# Where is the capacitance minimum of a 2:1 space-charge layer?

## Question

I am modelling a capacitor with a metal gate, a thin blocking dielectric and a thick memory oxide with an ohmic back contact. The oxide contains two mobile charged species: oxygen vacancies of charge $+2e$, with bulk density $n$, and electrons of charge $-e$, with bulk density $2n$. At the temperature of the model both move, neither crosses the dielectric, and the gate bias changes so slowly that both stay in equilibrium.

This looks like the diffuse double layer of a 2:1 salt, with vacancies as divalent cations and electrons as monovalent anions. Is there a closed form for the charge as a function of the potential drop? Is the capacitance smallest at zero charge, and if not, where is the minimum? I would like two independent derivations, so that I can trust the sign of the shift.

## Answer

There is a closed form, and the minimum lies at positive potential. Let $\phi_2$ be the potential at the oxide's surface relative to its neutral bulk, $y=e\phi_2/kT$ and $u=e^{y}$. The gate charge per area is

$$\sigma=\sqrt{2\varepsilon\varepsilon_0kTn}\,\left(1-\frac1u\right)\sqrt{1+2u},$$

and the differential capacitance $C_d=d\sigma/d\phi_2$ is smallest where

$$u^3-3u-1=0,\qquad u=2\cos\frac{\pi}{9}.$$

### Conventions

Units are SI, and $\varepsilon$ is the relative permittivity of the oxide. The coordinate $x$ runs from the dielectric ($x=0$) into the oxide. Species $i$ has charge $z_ie$ and bulk density $n_i$. Define

$$S_k=\sum_i n_iz_i^k,\qquad \kappa^2=\frac{e^2S_2}{\varepsilon\varepsilon_0kT}.$$

Neutrality of the bulk means $S_1=0$. For the 2:1 case, $S_2=4n+2n=6n$ and $S_3=8n-2n=6n$.

Inside the layer I write $y(x)=e\phi(x)/kT$; without an argument, $y$ in a charge or capacitance formula is the surface value. With Boltzmann densities $n_ie^{-z_iy}$, Poisson's equation reads

$$\frac{d^2y}{dx^2}=-\frac{e^2}{\varepsilon\varepsilon_0kT}\sum_in_iz_ie^{-z_iy},\qquad y\to0\ \text{as}\ x\to\infty. \tag{1}$$

There is no charge in the dielectric or at its interface with the oxide, so Gauss's law gives $\sigma=-\varepsilon\varepsilon_0\,\phi'(0)$. Zero charge then coincides with $\phi_2=0$, the flat-band point, which is the analogue of the potential of zero charge (pzc) of an electrode.

### Derivation 1: integrate once, without finding the profile

**The charge.** Multiply (1) by $2\,dy/dx$ and integrate from the bulk, where both $y$ and its slope vanish:

$$\left(\frac{dy}{dx}\right)^2=\frac{2e^2}{\varepsilon\varepsilon_0kT}\,G(y),\qquad G(y)=\sum_in_i\left(e^{-z_iy}-1\right).$$

Here $G(0)=0$, $G'(0)=-S_1=0$ and $G''>0$. Hence $G$ is positive for every $y\neq0$, and the slope cannot change sign within the layer. The potential therefore decays monotonically, and $-dy/dx$ has the sign of $y$. Gauss's law gives

$$\sigma=\operatorname{sgn}(y)\sqrt{2\varepsilon\varepsilon_0kT\,G(y)}. \tag{2}$$

**The slope at zero charge, for any mixture.** Expand $G$ for small $y$:

$$G=\frac{S_2}{2}y^2-\frac{S_3}{6}y^3+O(y^4).$$

Taking the root with the sign of $y$,

$$\sigma=\sqrt{\varepsilon\varepsilon_0kTS_2}\left[y-\frac{S_3}{6S_2}y^2+O(y^3)\right].$$

Differentiation with respect to $\phi_2$ yields

$$C_d=\varepsilon\varepsilon_0\kappa\left[1-\frac{S_3}{3S_2}y+O(y^2)\right],\qquad \left.\frac{d\ln C_d}{dy}\right|_{y=0}=-\frac{S_3}{3S_2}. \tag{3}$$

If $S_3\neq0$, zero charge is not a stationary point of the capacitance. For the 2:1 case the slope is $-1/3$: $C_d$ is still falling as the potential passes through zero towards positive values.

**The closed form.** For 2:1 composition,

$$G=n\left(u^{-2}-1\right)+2n(u-1)=n\left(u^{-2}+2u-3\right)=n\,\frac{(u-1)^2(2u+1)}{u^2}.$$

The square $(u-1)^2$ factors out because $G$ has a double zero at $y=0$. The factor $u-1$ has the sign of $y$, so it also supplies the sign in (2), and the formula for $\sigma$ stated at the start follows.

**The minimum.** Since $d/dy=u\,d/du$,

$$C_d=\frac{e}{kT}\sqrt{2\varepsilon\varepsilon_0kTn}\;\frac{u^2+u+1}{u\sqrt{1+2u}}. \tag{4}$$

The logarithmic derivative is

$$\frac{d\ln C_d}{dy}=\frac{u(2u+1)}{u^2+u+1}-1-\frac{u}{1+2u}=\frac{u^3-3u-1}{(u^2+u+1)(2u+1)}.$$

At $u=1$ this equals $-3/9=-1/3$, in agreement with (3). The denominator is positive for $u>0$. The coefficients of the numerator change sign once, so by Descartes' rule it has one positive root. It is negative below that root and positive above it, which makes the root the minimum of $C_d$.

To find it, put $u=2\cos\theta$. Then $u^3-3u=8\cos^3\theta-6\cos\theta=2\cos3\theta$, and the condition becomes $\cos3\theta=1/2$. The choice $\theta=\pi/9$ gives a positive $u$, hence the required root:

$$u=2\cos\frac{\pi}{9},\qquad \phi_2^{\min}=\frac{kT}{e}\ln\left(2\cos\frac{\pi}{9}\right).$$

### Derivation 2: find the profile, then read off the charge

This route starts again from (1) and does not use its first integral. Measure distance as $X=\kappa x$ and define the scaled surface slope

$$q=-\left.\frac{dy}{dX}\right|_{X=0},\qquad \sigma=\frac{\varepsilon\varepsilon_0kT\kappa}{e}\,q,\qquad \frac{C_d}{\varepsilon\varepsilon_0\kappa}=\frac{dq}{dy}. \tag{5}$$

**The slope at zero charge, for any mixture.** Expanding the right side of (1) to second order gives

$$\frac{d^2y}{dX^2}=y-\frac{S_3}{2S_2}y^2+O(y^3).$$

The linear equation has the decaying solution $w=w_0e^{-X}$. By the analytic stable-manifold theorem, small decaying solutions of the full equation are power series in $w$, so write $y=w+bw^2+O(w^3)$. Two derivatives with respect to $X$ multiply $w^k$ by $k^2$. Equating the terms in $w^2$,

$$4b=b-\frac{S_3}{2S_2}\quad\Rightarrow\quad b=-\frac{S_3}{6S_2}.$$

One derivative with a minus sign multiplies $w^k$ by $k$. At the surface, therefore, $q=w_0+2bw_0^2+O(w_0^3)$, and

$$\frac{dq}{dy}=\frac{1+4bw_0}{1+2bw_0}+O(w_0^2)=1+2by+O(y^2)=1-\frac{S_3}{3S_2}y+O(y^2).$$

This is (3) again, obtained from the nonlinear distortion of the decaying tail.

**The full 2:1 profile.** Let $u(X)=e^{y(X)}$. Equation (1) becomes

$$\frac{d^2\ln u}{dX^2}=\frac{u-u^{-2}}{3}. \tag{6}$$

Here $b=-1/6$, so the series starts as $u=1+w+w^2/3+\dots$. With $w=6t$ it reads $1+6t+12t^2+\dots$, which suggests the coefficients $6k$ and the sum

$$u=1+\frac{6t}{(1-t)^2}=\frac{P}{(1-t)^2},\qquad P=1+4t+t^2,\qquad t=t_0e^{-X}. \tag{7}$$

Substitution proves the guess. Because $d/dX=-t\,d/dt$, the left side of (6) is

$$\frac{4t(1+t+t^2)}{P^2}+\frac{2t}{(1-t)^2}.$$

For the right side, write $Q=(1-t)^2$. It equals $(P^3-Q^3)/(3QP^2)$. The differences and sums needed are $P-Q=6t$ and $P+Q=2(1+t+t^2)$, so

$$\frac{P^3-Q^3}{3QP^2}=\frac{2t\left[P^2+Q(P+Q)\right]}{QP^2}=\frac{2t}{Q}+\frac{4t(1+t+t^2)}{P^2}.$$

The two sides agree.

The profile covers every surface potential. As $t_0$ rises from $\sqrt3-2$ to $1$, the surface value of $u$ rises monotonically from $0$ to infinity, since $du/dt=6(1+t)/(1-t)^3>0$.

It is also the only decaying solution for a given surface potential. Let $d$ be the difference of two such solutions. The right side of (6) increases with $y$, so $d\,d''\ge0$ and $(d^2)''=2d'^2+2d\,d''\ge0$. A convex function that is zero at the surface and tends to zero in the bulk cannot be positive in between, so $d=0$.

**The charge.** Differentiating $\ln u$ from (7) at the surface, with $t$ now denoting $t_0$,

$$q=t\,\frac{d\ln u}{dt}=\frac{6t(1+t)}{(1-t)(1+4t+t^2)}.$$

From (7), $1-1/u=6t/P$ and $\sqrt{1+2u}=\sqrt3\,(1+t)/(1-t)$. Hence

$$q=\frac{1}{\sqrt3}\left(1-\frac1u\right)\sqrt{1+2u}.$$

The prefactor in (5) is $\sqrt{6\varepsilon\varepsilon_0kTn}$, and the product is the closed form for $\sigma$.

**The minimum.** The capacitance is a rational function of $t$:

$$\frac{C_d}{\varepsilon\varepsilon_0\kappa}=\frac{dq/dt}{dy/dt}=\frac{1-t^2}{1+4t+t^2}+\frac{2t}{1-t^2}.$$

Its derivative with respect to $t$ is

$$\frac{2(1+t^2)}{(1-t^2)^2}-\frac{4(1+t+t^2)}{(1+4t+t^2)^2}.$$

This is $-2$ at $t=0$, so the stationary point lies elsewhere. Set the derivative to zero, clear the denominators and divide by $t^3$. In terms of $v=(1-t)^2/t$ the condition is

$$(v+2)(v+6)^2=2v(v+3)(v+4)\quad\Rightarrow\quad v^3-36v-72=0.$$

By (7), $v=6/(u-1)$. Inserting this gives $(u-1)^3+3(u-1)^2-3=0$, which expands to $u^3-3u-1=0$. Its one positive root is $2\cos(\pi/9)$, as above. The derivative tends to $-\infty$ at the lower end of the range of $t$ and to $+\infty$ at the upper end, so this single stationary point is a minimum.

### Numbers for the model capacitor

Take $T$ = 600 K and $n$ = 10¹⁷ cm⁻³, with an assumed relative permittivity of 25. The screening length $1/\kappa$ is 10.9 nm, and the flat-band capacitance $\varepsilon\varepsilon_0\kappa$ is 0.0203 F/m².

At the minimum, $u$ = 1.879 and $\phi_2$ = +32.6 mV. There $C_d$ is 90.3 % of its flat-band value, and the gate carries 3.86 × 10¹¹ positive elementary charges per cm².

Where does the capacitance minimum lie relative to zero charge? The curve shows $C_d$, divided by its flat-band value $\varepsilon\varepsilon_0\kappa$, against $\phi_2$ at $T$ = 600 K. It is still falling at $\phi_2=0$ and turns upward only at the marked positive potential.

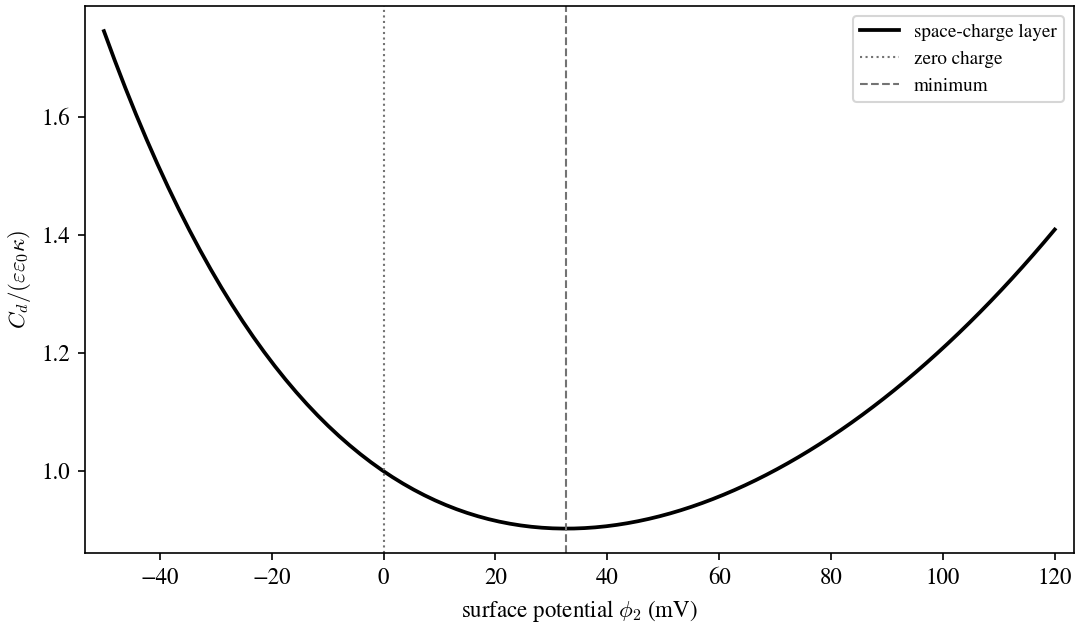

The dielectric is in series with the space-charge layer. If its capacitance $C_b$ is constant, the total obeys $1/C=1/C_b+1/C_d$ and has its minimum at the same $\phi_2$. The gate voltage measured from flat band is $\phi_2+\sigma/C_b$. For an assumed $C_b$ of 0.01 F/m², the minimum appears at +94.4 mV.

The shift in $\phi_2$ contains neither $n$ nor $\varepsilon$. In Gouy–Chapman theory, a dissolved 2:1 salt without specific adsorption obeys the same equations, with $\phi_2$ taken at the plane of closest approach. At 298 K this theory puts its diffuse-layer minimum at $\phi_2$ = +16.2 mV.

### What each route assumes

**Both routes** assume:

- a flat layer, uniform permittivity, and an oxide thick enough to have a neutral bulk with fixed densities;
- point charges that follow Boltzmann statistics in the mean potential, with nondegenerate electrons;
- vacancies that keep the charge $+2e$ throughout the layer;
- equilibrium of both species during the bias sweep and during the small change of voltage that defines $C_d$;
- no fixed charge in the oxide, in the dielectric or at their interface.

Both routes use the consequence that the charge density depends on position through the local potential alone.

**Derivation 1** integrates (1) once. Equation (2) then holds for any set of valences, and 2:1 composition enters when $G$ is factored.

**Derivation 2** uses an analytic expansion of the decaying solution for the general slope. Its closed form rests on the 2:1 identity proved below (7) and on the uniqueness argument. In return it gives the potential at every depth.